Dear colleague,

Take the six $\pi$ electrons of benzene and put them on another ring, as in $\mathrm{C_5H_5^-}$ or $\mathrm{C_7H_7^+}$. Does the magnetic response grow or shrink? What happens if you then stretch the bonds, shift the energy of one site, or change the electron count by two? For each change I argue the sign first and then calculate the size.

\paragraph{The model.}
Independent electrons occupy one orbital at each corner of a regular planar $N$-gon of side $a$ and area $S=\frac14Na^2\cot(\pi/N)$. The orbitals are orthonormal, with site energy $\alpha$ and nearest-neighbour hopping $\beta<0$. I assume $a=0.14$ nm and $\beta=-2.5$ eV for every ring, so the chemical formulae label model rings and all numbers are the model's. The temperature is zero, and the electrons fill the lowest levels in spin pairs. Units are SI, with $e>0$.

A uniform field $B$ is normal to the ring, and the sites $j$ are numbered anticlockwise about it. In London's approximation the field enters as a phase on each bond,
\begin{equation}
H_{j,j+1}=H_{j+1,j}^{*}=\beta\exp(i\theta),\qquad \theta=\gamma B,\qquad
\gamma=\frac{eS}{\hbar N}=\frac{ea^2}{4\hbar}\cot\frac{\pi}{N}.
\end{equation}
The waves $\exp(2\pi ijk/N)/\sqrt N$, with integer $k$ modulo $N$, have the energies
\begin{equation}
\varepsilon_k=\alpha+2\beta\cos\left(\frac{2\pi k}{N}+\theta\right).
\label{levels}
\end{equation}
Fill $k=-m,\dots,m$ with $n=4m+2$ electrons, where $2m+1<N$. These levels remain the lowest for $|\theta|<\pi/N$. In their sum the terms in $\sin\theta$ cancel between $k$ and $-k$, leaving
\begin{equation}
E=n\alpha+E_b\cos\theta,\qquad
E_b=4\beta\sum_{k=-m}^{m}\cos\frac{2\pi k}{N}
=4\beta\,\frac{\sin[(2m+1)\pi/N]}{\sin(\pi/N)}.
\end{equation}
The $\pi$ magnetisability normal to the ring is then
\begin{equation}
\xi=-\left.\frac{\partial^2E}{\partial B^2}\right|_{B=0}=\gamma^2E_b .
\label{xi}
\end{equation}
To first order in $B$ the induced moment $\xi B$ corresponds to a ring current $I=\xi B/S$, counted positive when anticlockwise. Since the bonding energy $E_b$ is negative, the moment opposes the field: the ring is diatropic. For a neutral ring, $n=N=4m+2$, this gives
\begin{equation}
\xi=\frac{4\beta}{N^2\sin(\pi/N)}\left(\frac{eS}{\hbar}\right)^2,
\end{equation}
which is $\frac29\beta(eS/\hbar)^2$ for benzene. For the ions $n\neq N$, so we work from Eq.~(\ref{xi}).

\paragraph{First change: the ring size, at six electrons.}
On a larger ring the occupied levels $k=\pm1$ lie closer to the lowest level $\alpha+2\beta$, so $|E_b|$ grows. The flux per bond, and with it $\gamma$, grows too. Both factors in Eq.~(\ref{xi}) therefore make $\mathrm{C_7H_7^+}$ more diamagnetic than benzene and $\mathrm{C_5H_5^-}$ less so. The current is $I/B=(e/\hbar)(\gamma/N)E_b$, and $\gamma/N$ is proportional to $x\cot x$ with $x=\pi/N$, which rises as $x$ falls. The current should thus follow the same order, but with a smaller spread, because it lacks one factor of the area.

With $m=1$ and $N\geq4$ the formulae are
\begin{equation}
\xi_N=\frac{\beta e^2a^4}{4\hbar^2}\cot^2\frac{\pi}{N}\left(1+2\cos\frac{2\pi}{N}\right),\qquad
\frac{I_N}{B}=\frac{\beta e^2a^2}{\hbar^2N}\cot\frac{\pi}{N}\left(1+2\cos\frac{2\pi}{N}\right).
\label{six}
\end{equation}

\begin{center}
\begin{tabular}{lcccc}
Ring & $\xi_N$ (neV/T$^2$) & $\xi_N/\xi_6$ & $I_N/B$ (nA/T) & $I_N/I_6$\\
\hline
$\mathrm{C_5H_5^-}$ & $-1.70$ & 0.511 & $-8.07$ & 0.771\\
$\mathrm{C_6H_6}$ & $-3.33$ & 1 & $-10.5$ & 1\\
$\mathrm{C_7H_7^+}$ & $-5.37$ & 1.61 & $-12.1$ & 1.15\\
$\mathrm{C_8H_8^{2+}}$ & $-7.80$ & 2.35 & $-13.2$ & 1.26
\end{tabular}
\end{center}

The order is as argued. The common values of $a$ and $\beta$ cancel from both columns of ratios, so you can use those without adopting my parameters.

\paragraph{Second change: stretch all bonds.}
Here two effects compete. The larger ring encloses more flux, while weaker hopping reduces $|E_b|$. The area enters $\xi$ twice and $I$ once, so the current is the first to lose this competition.

Let $\beta$ vary as $\exp(-a/\lambda)$, with an assumed decay length $\lambda=0.04$ nm. Equation~(\ref{six}) gives, for every $N$,
\begin{equation}
\frac{d\ln|\xi|}{d\ln a}=4-\frac{a}{\lambda},\qquad
\frac{d\ln|I|}{d\ln a}=2-\frac{a}{\lambda}.
\end{equation}
For $2<a/\lambda<4$ the two responses have opposite signs, and our $a/\lambda=3.5$ lies in this interval. A fractional stretch $s$ multiplies $\xi$ by $(1+s)^4\exp(-sa/\lambda)$ and $I$ by $(1+s)^2\exp(-sa/\lambda)$. A stretch of 1\,\% raises $|\xi|$ by 0.48\,\% and lowers $|I|$ by 1.5\,\%. You therefore cannot infer a stronger current from a stronger diamagnetism without knowing the geometry.

\paragraph{Third change: shift one site energy.}
Replace $\alpha$ by $\alpha+U$ on one site, at fixed geometry and hopping. Every wave has weight $1/N$ there, so the first-order energy $6U/N$ is independent of the field. The leading effect on $\xi$ is then quadratic in $U$, the same for a raised and a lowered site. The second-order energy is negative and varies inversely with the gaps between occupied and empty levels. The field narrows some gaps and widens their mirror partners, and the narrowed ones gain more weight than the widened ones lose. I therefore expect a paramagnetic addition, which reduces $|\xi|$.

The perturbation couples any two waves with magnitude $|U|/N$. For $|U|$ small compared with the gaps, perturbation theory gives
\begin{equation}
E^{(2)}=-\frac{2U^2}{N^2}\sum_{k=-1}^{1}\sum_{l=2}^{N-2}\frac{1}{\Delta_{kl}(\theta)},
\end{equation}
where, by Eq.~(\ref{levels}),
\begin{equation}
\Delta_{kl}(\theta)=\varepsilon_l-\varepsilon_k=4|\beta|\sin(x_{kl}+\theta)\sin\frac{\pi(l-k)}{N},\qquad x_{kl}=\frac{\pi(k+l)}{N}.
\end{equation}
The second derivative of $1/\sin x$ is $(2/\sin^2x-1)/\sin x$, so
\begin{equation}
\delta\xi=\frac{2\gamma^2U^2}{N^2}\sum_{k=-1}^{1}\sum_{l=2}^{N-2}\frac{2/\sin^2x_{kl}-1}{\Delta_{kl}(0)}.
\label{site}
\end{equation}
Every term is positive, which proves the sign. For an assumed $|U|=1$ eV, the table gives the percentage by which $|\xi|$ falls. The last two columns come from diagonalising the $N\times N$ Hamiltonian and differentiating the total energy numerically, so they include the higher orders in $U$.

\begin{center}
\begin{tabular}{lccc}
Ring & Eq.~(\ref{site}) & Diagonalised, $U>0$ & Diagonalised, $U<0$\\
\hline
$\mathrm{C_5H_5^-}$ & 1.19 & 1.22 & 1.13\\
$\mathrm{C_7H_7^+}$ & 1.26 & 1.21 & 1.26
\end{tabular}
\end{center}

\paragraph{Fourth change: two electrons fewer or more.}
In $\mathrm{C_5H_5^+}$, with four $\pi$ electrons, and $\mathrm{C_7H_7^-}$, with eight, two electrons share the degenerate pair $k=\pm r$, where $r=1$ and $r=2$ respectively. By Eq.~(\ref{levels}) the field shifts these levels linearly, by $\pm v\theta$ with $v=2|\beta|\sin(2\pi r/N)$. Both electrons enter the descending level, so the energy falls with the field. The current should reverse and the ring become paratropic.

For the regular ring $E(B)$ has a cusp at $B=0$, and no finite $\xi$ exists. A perturbation that couples the pair with magnitude $w$ removes the cusp. The two levels then lie at $\pm\sqrt{w^2+v^2\theta^2}$ about their mean, and the two electrons contribute $-2\sqrt{w^2+v^2\theta^2}$ to the energy. The response is linear for $v|\theta|\ll w$. The other levels are separated from the pair by finite gaps and add terms that stay finite as $w\to0$, so the leading term is
\begin{equation}
\xi\simeq\frac{2\gamma^2v^2}{w}.
\end{equation}
On a neutral ring with $N=4r$, alternating hoppings $\beta(1\pm\eta)$ with $\eta>0$ give $w=2|\beta|\eta$ and $v=2|\beta|$. Hence $\xi\simeq4\gamma^2|\beta|/\eta$, which diverges as the alternation vanishes. Our odd rings cannot alternate all the way round, but the site shift supplies $w=|U|/N$:
\begin{equation}
\xi\simeq\frac{8N\gamma^2\beta^2}{|U|}\sin^2\frac{2\pi r}{N}.
\label{para}
\end{equation}
For the previous shift and a second, smaller assumed one, the values of $\xi$ in neV/T$^2$ are as follows.

\begin{center}
\begin{tabular}{lccc}
Ring & $U$ (eV) & Eq.~(\ref{para}) & Diagonalised\\
\hline
$\mathrm{C_5H_5^+}$ & 1 & 23.7 & 22.7\\
$\mathrm{C_5H_5^+}$ & 0.1 & 237 & 236\\
$\mathrm{C_7H_7^-}$ & 1 & 79.5 & 74.2\\
$\mathrm{C_7H_7^-}$ & 0.1 & 795 & 790
\end{tabular}
\end{center}

At $U=1$ eV, changing the count by two thus reverses the sign of $\xi$ and multiplies its magnitude by 14 on the five-membered ring and by 14 on the seven-membered ring. The dependence on a small site shift gives you a second way to tell the two fillings apart: with six electrons $\xi$ departs from a finite negative value as $U^2$, whereas with four or eight it is positive and grows as $1/|U|$ when the shift is removed.

The magnitude $|\xi|$ from diagonalisation is plotted against a positive site shift $U$ on logarithmic axes, for both fillings of the five- and seven-membered rings at $a=0.14$ nm and $\beta=-2.5$ eV. The diatropic six-electron rings give almost flat curves, while the paratropic $\mathrm{C_5H_5^+}$ and $\mathrm{C_7H_7^-}$ lie above them and rise as $1/U$ towards small shifts. There they approach the leading term, Eq.~(\ref{para}), which is also drawn and which overestimates $\xi$ visibly at the larger shifts.

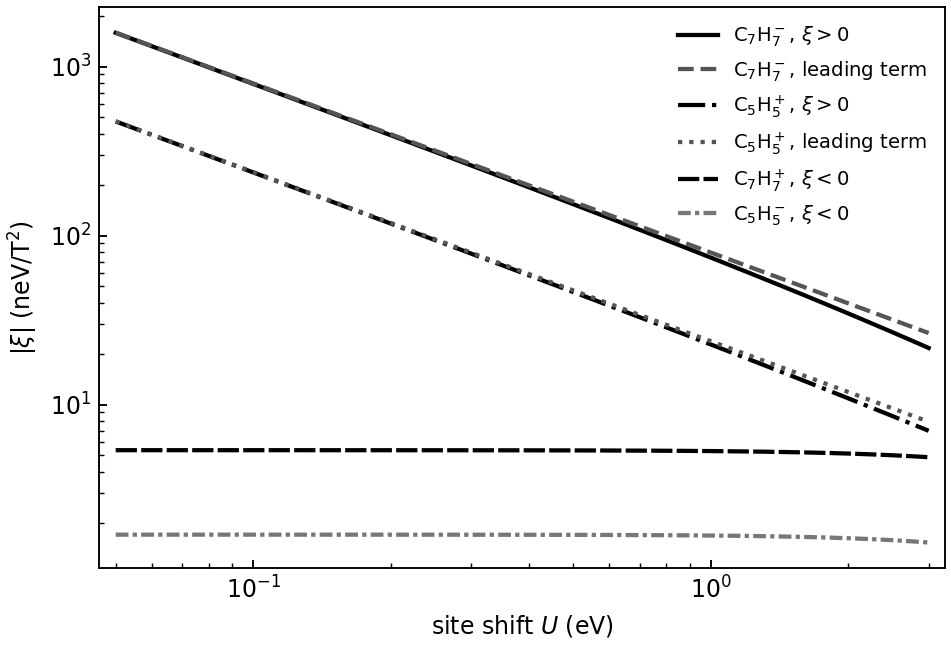

